\section*{Which knob moves the growth rate? Comments on ion-activated growth}

\paragraph{The question.}
A dual-frequency organosilicon plasma delivers an ion flux $J_i$ and a radical flux $J_r$ to a growing film. One quantity is changed and the others are held fixed. Does the growth rate rise or fall, and by what factor, if (a) $J_i$ is doubled, (b) $J_r$ is doubled, (c) the site yield per ion is halved? And (d), if $J_r$ is halved, which ion flux restores the old rate?

\paragraph{Beside ``each ion opens $y$ sites''.}
The yield $y$ refers to a fully covered surface. Let $\theta$ be the open fraction of the growth sites, spread uniformly. An ion that lands on an open site opens nothing, so the mean yield is $y(1-\theta)$. A radical attaches with probability $s$ if it strikes an open site, and never elsewhere; each attachment closes one site. Sites open and close in no other way, and no film is removed. With $n_0$ sites per area,
\begin{equation}
n_0\frac{d\theta}{dt}=yJ_i(1-\theta)-sJ_r\theta .
\label{balance}
\end{equation}

\paragraph{Beside ``in steady state''.}
Setting the left side to zero gives the open fraction, and the growth flux $R=sJ_r\theta$ counts attached radicals per area and time:
\begin{equation}
\theta=\frac{yJ_i}{yJ_i+sJ_r},\qquad
R=\frac{(yJ_i)(sJ_r)}{yJ_i+sJ_r}.
\label{law}
\end{equation}
The site density $n_0$ has dropped out. For $J_r\to\infty$ the flux tends to $yJ_i$ (ion-limited); for $J_i\to\infty$ it tends to $sJ_r$ (radical-limited). The sticking probability averaged over the whole surface is $R/J_r=s\theta$, not $s$.

\paragraph{Beside ``limited by''.}
Between the limits, both supplies matter. The reciprocal of (\ref{law}) is a sum,
\begin{equation}
\frac1R=\frac1{yJ_i}+\frac1{sJ_r},
\end{equation}
in which the ion term has the share $1-\theta$ and the radical term the share $\theta$. If $yJ_i$ is multiplied by $f$ and $sJ_r$ by $g$, the new flux $R'$ obeys
\begin{equation}
\frac{R}{R'}=\frac{1-\theta}{f}+\frac{\theta}{g},
\label{response}
\end{equation}
where $\theta$ is the open fraction before the change. This one number fixes every answer below.

\paragraph{The starting point.}
Take a model reactor with $J_i=$ 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$ and $J_r=$ 3 × 10¹⁶ $\mathrm{cm^{-2}\,s^{-1}}$. The assumed parameters are $y=$ 3, $s=$ 0.3, a film volume of 0.05 $\mathrm{nm^3}$ per attached radical, and $n_0=$ 5 × 10¹⁴ $\mathrm{cm^{-2}}$. Then $\theta=$ 0.250, $R=$ 2.25 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$, and the film grows at 1.12 nm/s. Since $\theta<1/2$, the ion term has the larger share.

\paragraph{(a) Ion flux doubled.}
\emph{Reasoning.} More sites open, so growth rises. The surface is then less covered, each ion opens fewer sites, and the gain stays below 2. Because the ion share exceeds one half, the gain exceeds $4/3$.
\emph{Calculation.} With $f=2$ and $g=1$,
\begin{equation}
\frac{R'}{R}=\frac{2}{1+\theta},
\end{equation}
which is 1.60; the film now grows at 1.80 nm/s.

\paragraph{(b) Radical flux doubled.}
\emph{Reasoning.} Growth rises again, but the extra radicals close sites and lower $\theta$. The radical share is below one half, so the gain is below $4/3$.
\emph{Calculation.} With $f=1$ and $g=2$,
\begin{equation}
\frac{R'}{R}=\frac{2}{2-\theta},
\end{equation}
which is 1.14, or 1.29 nm/s.

Steps (a) and (b), the doubling of one flux with the other flux, $y$ and $s$ held fixed, are plotted here as the steady gain $R'/R$ against the open fraction $\theta$ before the change. The curves cross at $\theta=1/2$, where both gains are $4/3$; below this the ion flux is the stronger knob, above it the radical flux. The vertical line marks the model reactor at $\theta=$ 0.250, on the ion side of the crossing.

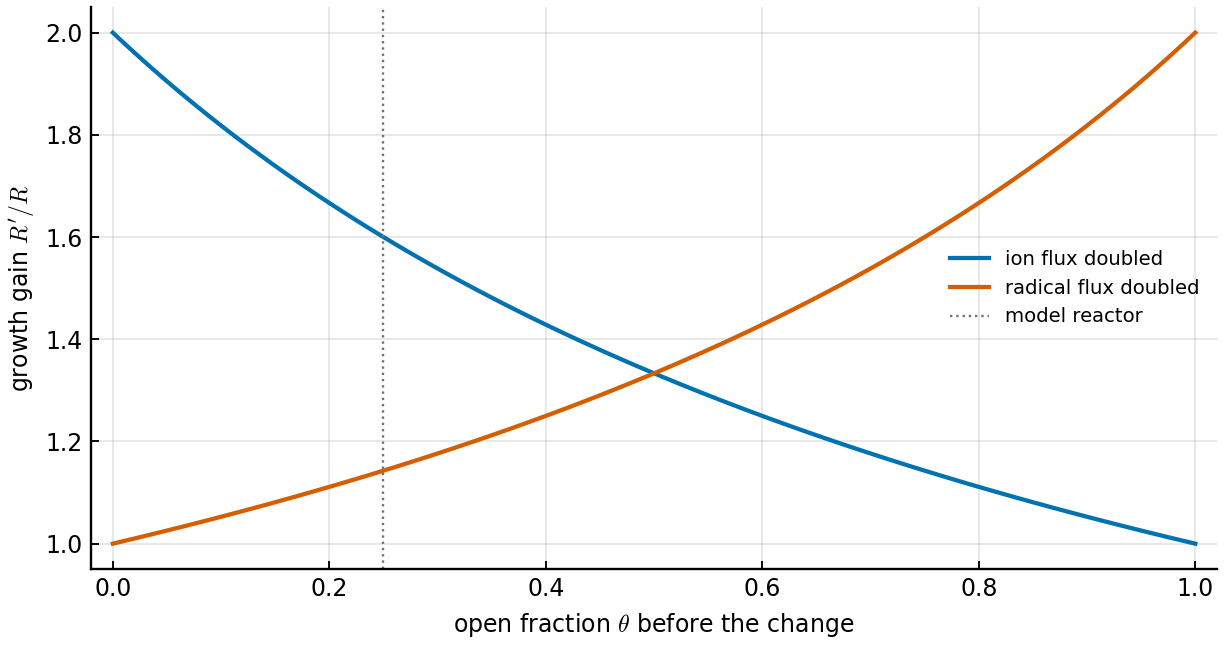

\paragraph{(c) Yield halved.}
\emph{Reasoning.} Let a change of ion energy halve $y$ at fixed fluxes and fixed $s$. Since $y$ and $J_i$ enter as a product, this equals halving the ion flux. Growth falls, but by less than half, because the ions now meet a more covered surface.
\emph{Calculation.} With $f=1/2$ and $g=1$, $R'/R=1/(2-\theta)$, which is 0.571, or 0.643 nm/s.

\paragraph{(d) Radical flux halved, rate restored.}
\emph{Reasoning.} More ions are needed, and they can succeed only if the new radical ceiling $gsJ_r$ lies above the old $R=\theta sJ_r$, that is, if $g>\theta$. Here $g=1/2$ passes.
\emph{Calculation.} Setting $R'=R$ in (\ref{response}) gives
\begin{equation}
f=\frac{1-\theta}{1-\theta/g}.
\end{equation}
The ion flux must be multiplied by 1.50, to 1.50 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$.

\paragraph{Beside ``the rate changes''.}
The two doublings differ in time as well. After a step at $t=0$, (\ref{balance}) gives an exponential approach to the new open fraction with time constant
\begin{equation}
\tau=\frac{n_0}{f\,yJ_i+g\,sJ_r}.
\end{equation}
At the step $\theta$ has not yet moved, so the growth flux starts at $gR$. In (a) it starts at the old value and climbs, with $\tau=$ 33.3 ms. In (b) it first jumps to $2R$ and then sinks to 1.14 $R$, with $\tau=$ 23.8 ms. A reading taken at the step would therefore rank the two knobs in the reverse of their steady order.